# Grassmann Gaussian integrals, Pfaffians and the fermionic Wick theorem

## 1. The algebra and its integral

Take a finite, even number $N=2n$ of generators $\theta_1,\dots,\theta_N$ of an associative algebra over the complex numbers, with

$$\theta_i\theta_j=-\theta_j\theta_i. \tag{1}$$

Setting $i=j$ gives $\theta_i^2=0$. For an index set $I=\{i_1<\dots<i_k\}$ write $\theta_I=\theta_{i_1}\cdots\theta_{i_k}$, with $\theta_\emptyset=1$. These $2^N$ monomials are taken as a basis. Any further generators introduced below anticommute with the $\theta_i$ and with one another.

A monomial of even degree commutes with everything, because moving a generator through it costs an even number of signs. Exponentials are defined by their power series, which terminate when the argument has no constant term, and $e^{X+Y}=e^Xe^Y$ for even $X$ and $Y$.

For generators $\alpha_j,\beta_j$, moving each $\alpha_j$ to the left past $j-1$ of the $\beta$'s takes $m(2m-1)$ exchanges when there are $2m$ pairs. Therefore

$$\alpha_1\beta_1\cdots\alpha_{2m}\beta_{2m}=(-1)^m\,\alpha_1\cdots\alpha_{2m}\,\beta_1\cdots\beta_{2m}. \tag{2}$$

The **Berezin integral** is the linear map

$$\int D\theta\,F=\text{coefficient of }\theta_1\theta_2\cdots\theta_N\text{ in }F. \tag{3}$$

This ordering fixes the signs. It corresponds to $D\theta=d\theta_N\cdots d\theta_1$ with $\int d\theta_i\,\theta_i=1$ and $\int d\theta_i\,1=0$, the innermost integral acting first.

The integral is **shift invariant**. If $\zeta_i$ is a linear combination of further generators, the replacement $\theta_i\to\theta_i+\zeta_i$ turns each monomial into itself plus terms of lower degree in $\theta$. The coefficient in (3) is unchanged.

> **Predict.** Substitute $\theta=M\eta$, where $M$ is a complex $N\times N$ matrix and the $\eta_i$ are new generators. What factor does the integral acquire?

The substitution does not mix degrees, so it suffices to follow the top monomial. Terms with a repeated $\eta$ vanish, leaving a sum over permutations $\sigma$:

$$\theta_1\cdots\theta_N=\sum_\sigma\prod_i M_{i\sigma(i)}\;\eta_{\sigma(1)}\cdots\eta_{\sigma(N)}=\det M\;\eta_1\cdots\eta_N.$$

The last step uses the sign $\operatorname{sgn}\sigma$ produced by sorting, together with the Leibniz formula. Hence, for singular $M$ as well as invertible $M$,

$$\int D\eta\,F(M\eta)=\det M\int D\theta\,F(\theta). \tag{4}$$

## 2. The determinant

Take $2r$ independent generators $\psi_i,\bar\psi_i$, where the bar is a label. Let $\int D(\bar\psi,\psi)$ extract the coefficient of $\psi_1\bar\psi_1\cdots\psi_r\bar\psi_r$, and let $M$ now be any complex $r\times r$ matrix.

> **Predict.** For $r=1$, $e^{-\bar\psi M\psi}=1+M\psi\bar\psi$ integrates to $M$. What replaces $M$ for general $r$?

Put $\chi=M\psi$. The exponent is $-\sum_i\bar\psi_i\chi_i=\sum_i\chi_i\bar\psi_i$, a sum of commuting terms that each square to zero. Thus

$$e^{-\bar\psi^{\mathsf T}M\psi}=\prod_i(1+\chi_i\bar\psi_i).$$

The top-degree part is $\chi_1\bar\psi_1\cdots\chi_r\bar\psi_r$. Expand each $\chi_i$ and sort the $\psi$'s while holding the $\bar\psi$'s in place. Exchanging any two generators in a monomial reverses its sign, so the Leibniz sum appears again:

$$\boxed{\int D(\bar\psi,\psi)\,e^{-\bar\psi^{\mathsf T}M\psi}=\det M.} \tag{5}$$

## 3. The Pfaffian

Return to the $N$ generators $\theta_i$. By (1), the symmetric part of a matrix drops out of a quadratic form, so take $A$ complex and antisymmetric and define

$$Q(\theta)=\tfrac12\theta^{\mathsf T}A\theta=\sum_{i<j}A_{ij}\theta_i\theta_j.$$

The terms again commute and square to zero, giving

$$e^{Q}=\prod_{i<j}\left(1+A_{ij}\theta_i\theta_j\right). \tag{6}$$

> **Predict.** For $N=4$, which products in (6) contain all four generators, and with which signs?

They are $\theta_1\theta_2\theta_3\theta_4$, $\theta_1\theta_3\theta_2\theta_4$ and $\theta_1\theta_4\theta_2\theta_3$. Sorting takes zero, one and two exchanges, so the integral is

$$A_{12}A_{34}-A_{13}A_{24}+A_{14}A_{23}. \tag{7}$$

For general $N$, a term survives when its pairs use every index once. Define the **Pfaffian** as

$$\operatorname{Pf}A=\sum_{\text{pairings}}\operatorname{sgn}(i_1j_1\cdots i_nj_n)\,A_{i_1j_1}\cdots A_{i_nj_n},$$

where $i_k<j_k$, each partition into pairs is counted once, and the sign is that of the listed permutation. This is the sign produced by sorting the generators, so

$$\boxed{\int D\theta\,e^{\frac12\theta^{\mathsf T}A\theta}=\operatorname{Pf}A.} \tag{8}$$

The same argument applies to each subset $I$ of even size. With $A_I$ the submatrix whose rows and columns lie in $I$, and the empty Pfaffian equal to 1,

$$e^{Q}=\sum_{|I|\text{ even}}\operatorname{Pf}(A_I)\,\theta_I. \tag{9}$$

## 4. Two Pfaffian identities

> **Predict.** What does (4) say about the Gaussian (8) when $\theta=B^{\mathsf T}\eta$?

The exponent becomes $\tfrac12\eta^{\mathsf T}BAB^{\mathsf T}\eta$, and $BAB^{\mathsf T}$ is antisymmetric. Since $\det B^{\mathsf T}=\det B$, every complex $N\times N$ matrix $B$ satisfies

$$\boxed{\operatorname{Pf}(BAB^{\mathsf T})=\det B\,\operatorname{Pf}A.} \tag{10}$$

To connect (5) with (8), note that the signs from anticommutation and antisymmetry cancel in a mixed form:

$$\eta^{\mathsf T}A\theta=-\sum_{i,j}\theta_jA_{ij}\eta_i=\theta^{\mathsf T}A\eta. \tag{11}$$

Set $r=N$ and $M=A$ in (5), and substitute

$$\psi=\frac{\theta+\mathrm i\eta}{\sqrt2},\qquad \bar\psi=-\frac{\theta-\mathrm i\eta}{\sqrt2}.$$

> **Predict.** Does the exponent couple $\theta$ to $\eta$? Does the top monomial change sign?

The cross terms are $\tfrac{\mathrm i}{2}(\theta^{\mathsf T}A\eta-\eta^{\mathsf T}A\theta)$, which vanish by (11). This leaves

$$-\bar\psi^{\mathsf T}A\psi=Q(\theta)+Q(\eta).$$

Each pair becomes $\psi_j\bar\psi_j=\mathrm i\,\theta_j\eta_j$. Their product carries $\mathrm i^{2n}=(-1)^n$, and reordering by (2) supplies another $(-1)^n$:

$$\psi_1\bar\psi_1\cdots\psi_N\bar\psi_N=\theta_1\cdots\theta_N\,\eta_1\cdots\eta_N.$$

The coefficient of this monomial is $\det A$ by (5). In $e^{Q(\theta)}e^{Q(\eta)}$ it is a product of two Pfaffians by (8). Therefore

$$\boxed{(\operatorname{Pf}A)^2=\det A.} \tag{12}$$

## 5. Wick's theorem

Assume now that $A$ is invertible, so that $\operatorname{Pf}A\neq0$ by (12), and define

$$\langle F\rangle=\frac{1}{\operatorname{Pf}A}\int D\theta\,F\,e^{Q}.$$

Monomials of odd degree average to zero, because $e^Q$ is even and the top degree is even. To generate the other averages, introduce source generators $J_i$ and add the even term $J^{\mathsf T}\theta$ to the exponent.

> **Predict.** Which shift $\theta\to\theta+\zeta$ removes the term linear in $\theta$?

By (11), the shifted exponent is

$$Q(\theta)+(\zeta^{\mathsf T}A+J^{\mathsf T})\theta+\tfrac12\zeta^{\mathsf T}A\zeta+J^{\mathsf T}\zeta.$$

Choose $\zeta=A^{-1}J$. The inverse of $A$ is antisymmetric, so $\zeta^{\mathsf T}A=-J^{\mathsf T}$ and the linear term vanishes. The last two terms add to $\tfrac12J^{\mathsf T}A^{-1}J$. Shift invariance then gives

$$\left\langle e^{J^{\mathsf T}\theta}\right\rangle=e^{-\frac12J^{\mathsf T}GJ},\qquad G\equiv-A^{-1}. \tag{13}$$

> **Predict.** For a set $I$ of $2m$ indices, what is the coefficient of $J_I$ on each side?

On the left, $e^{J^{\mathsf T}\theta}=\prod_i(1+J_i\theta_i)$, and (2) gives $(-1)^m\langle\theta_I\rangle$. On the right, (9) gives $\operatorname{Pf}(-G_I)=(-1)^m\operatorname{Pf}G_I$, since each term has $m$ factors. The signs cancel. The case $m=1$ identifies $G$ as the two-point matrix, and the general case is **Wick's theorem**:

$$\boxed{\langle\theta_i\theta_j\rangle=G_{ij},\qquad\langle\theta_{i_1}\cdots\theta_{i_{2m}}\rangle=\operatorname{Pf}\left[G_{i_ai_b}\right]_{a,b=1}^{2m}.} \tag{14}$$

The indices need not be ordered. Exchanging two of them reverses the left side by (1) and the right side by (10), with $B$ a transposition matrix. A repeated index consequently makes both sides zero. For four generators, (7) gives

$$\langle\theta_a\theta_b\theta_c\theta_d\rangle=G_{ab}G_{cd}-G_{ac}G_{bd}+G_{ad}G_{bc}. \tag{15}$$

## 6. Diatomic adsorbates as dimers

Model a surface patch as a rectangle of square-lattice sites with open edges, an even number $L_x$ of columns and $L_y$ rows. Each molecule occupies two neighbouring sites, and each site is occupied by one molecule. Horizontal and vertical molecules have energies $\varepsilon_h$ and $\varepsilon_v$, with no further interaction energy. In thermal equilibrium at temperature $T$,

$$Z=\sum_{\text{coverings}}u^{n_h}w^{n_v},\qquad u=e^{-\varepsilon_h/k_BT},\quad w=e^{-\varepsilon_v/k_BT},$$

where $n_h$ and $n_v$ count the molecules of each orientation.

Number site $(x,y)$ as $i=x+L_x(y-1)$, with $x$ and $y$ starting at 1 in the lower left corner. If $A_{ij}$ is nonzero just on lattice bonds, the surviving pairings in $\operatorname{Pf}A$ are the coverings. Choose

$$A_{i,i+1}=u\ \text{(horizontal bonds)},\qquad A_{i,i+L_x}=(-1)^xw\ \text{(vertical bonds)}, \tag{16}$$

with $A_{ji}=-A_{ij}$. Draw an arrow from $i$ to $j$ when $A_{ij}>0$. Around each elementary square, one horizontal arrow runs clockwise, and either both vertical arrows do or neither does. The clockwise count is odd.

> **Predict.** Can two coverings enter the Pfaffian with opposite signs?

Superpose two coverings. Their bonds form doubled bonds and disjoint closed loops of even length. Consider a loop of length $\ell$ with $c$ clockwise arrows, enclosing $v$ sites, $b$ bonds and $f$ squares.

1. The enclosed sites are paired among themselves, so $v$ is even.
2. Euler's formula for a connected planar graph gives $(v+\ell)-(b+\ell)+f=1$, so $f=1+b-v$.
3. Each enclosed bond runs clockwise for one of its two squares. Adding the odd counts of all the squares gives $c+b\equiv f\pmod 2$, so $c$ is odd.

Temporarily label the loop sites $1,\dots,\ell$ clockwise. The two coverings contribute to (6) the factors

$$A_{12}A_{34}\cdots A_{\ell-1,\ell}\,\theta_1\cdots\theta_\ell\quad\text{and}\quad A_{23}A_{45}\cdots A_{\ell1}\,\theta_2\cdots\theta_\ell\theta_1.$$

Moving $\theta_1$ to the front costs $(-1)^{\ell-1}=-1$. The matrix elements have relative sign $(-1)^{\ell-c}=-1$. These cancel on every loop, so all coverings have the same sign. The all-horizontal covering contributes $+u^n$, and hence

$$Z=\operatorname{Pf}A=\sqrt{\det A}. \tag{17}$$

> **Predict.** Which insertion into the average selects the coverings that contain bond $ij$?

Multiplying (6) by $A_{ij}\theta_i\theta_j$ turns the factor $1+A_{ij}\theta_i\theta_j$ into $A_{ij}\theta_i\theta_j$, which forces that bond to be occupied. The probability that $m$ specified, distinct bonds are all occupied is therefore

$$P=\left(\prod_{k=1}^mA_{i_kj_k}\right)\langle\theta_{i_1}\theta_{j_1}\cdots\theta_{i_m}\theta_{j_m}\rangle. \tag{18}$$

Finally, colour the sites as a checkerboard and let $C$ be diagonal, with entries $\pm1$ according to colour. Bonds join opposite colours, so $CAC=-A$. Inversion gives $CGC=-G$, so $G_{ij}=0$ for sites of the same colour.

## 7. Numerical illustration: six molecules on twelve sites

Take $L_x=4$, $L_y=3$ and $T$ = 300 K. Choose the energy zero so that $\varepsilon_h=0$ and $u=1$. For this model, assume $\varepsilon_v$ = 10 meV, which gives $w$ = 0.6792.

The $12\times12$ matrix (16) has determinant 21.34, so (17) gives $Z$ = 4.619. For the bottom row, sites 1 to 4, the colour rule gives $G_{13}=G_{24}=0$, and inversion gives:

| Element | Value |
|---|---|
| $G_{12}=G_{34}$ | 0.7081 |
| $G_{14}$ | 0.6082 |
| $G_{23}$ | 0.0999 |

> **Predict.** Does a molecule on bond 12 make one on bond 34 more or less likely?

By (18), each bond separately has probability $P_{12}=P_{34}=uG_{12}$ = 0.7081. By (15), the joint probability is

$$P_{12,34}=u^2(G_{12}G_{34}+G_{14}G_{23})=P_{12}P_{34}+u^2G_{14}G_{23}.$$

The product term is 0.5014 and the second term is 0.0607, giving $P_{12,34}$ = 0.5622.

To check this by counting, let $S$ and $S'$ be the sets of columns in which vertical molecules touch the bottom and top rows. The rest of each row must pair horizontally, so each set is one of $\emptyset$, $\{1,2\}$, $\{1,4\}$, $\{3,4\}$ and $\{1,2,3,4\}$. The middle row requires that $S$ and $S'$ be disjoint and that their union belong to the same list. This allows one covering with no vertical molecules, six with two and four with four:

$$Z=u^6+6u^4w^2+4u^2w^4.$$

Bonds 12 and 34 are both occupied when $S=\emptyset$, so

$$P_{12,34}=\frac{u^6+3u^4w^2+u^2w^4}{Z}.$$

These expressions give 4.619 and 0.5622, in agreement with the Pfaffian results. In this model, a molecule on bond 12 raises the probability of one on bond 34 from 0.708 to $P_{12,34}/P_{12}$ = 0.794.

The energy $\varepsilon_v$ is varied in the plot, which compares these two probabilities at $T$ = 300 K and $\varepsilon_h=0$. The gap between the curves is the second Wick term divided by $P_{12}$, namely $u^2G_{14}G_{23}/P_{12}$, and it is positive throughout. It closes for large positive $\varepsilon_v$, where the all-horizontal covering dominates and both probabilities tend to 1, and for large negative $\varepsilon_v$, where the four coverings with four vertical molecules dominate and both tend to $1/2$.

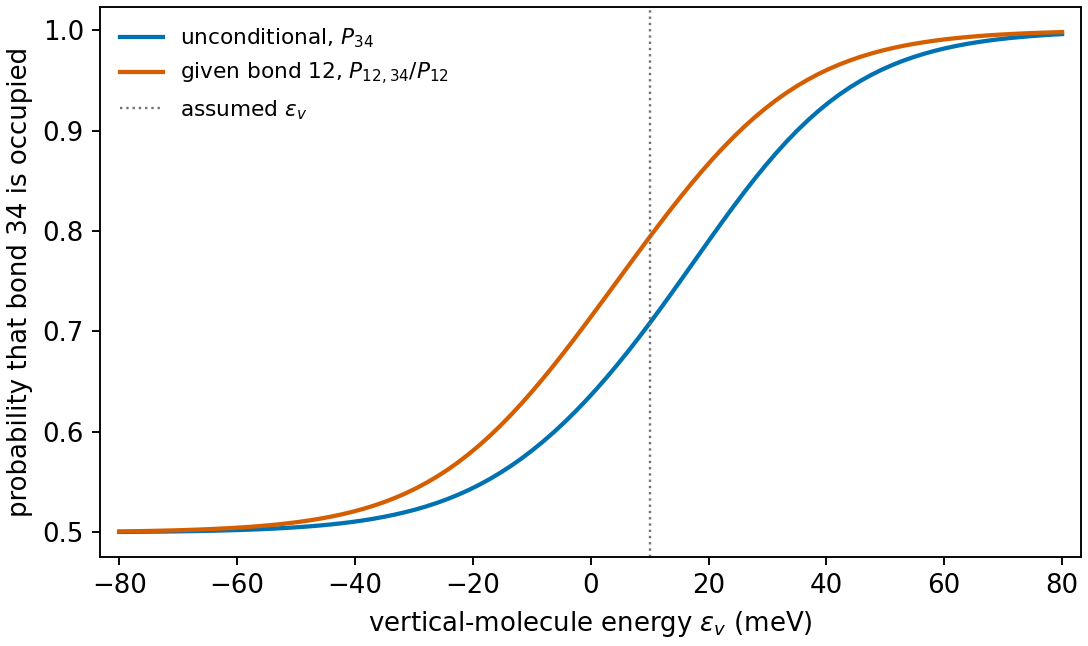

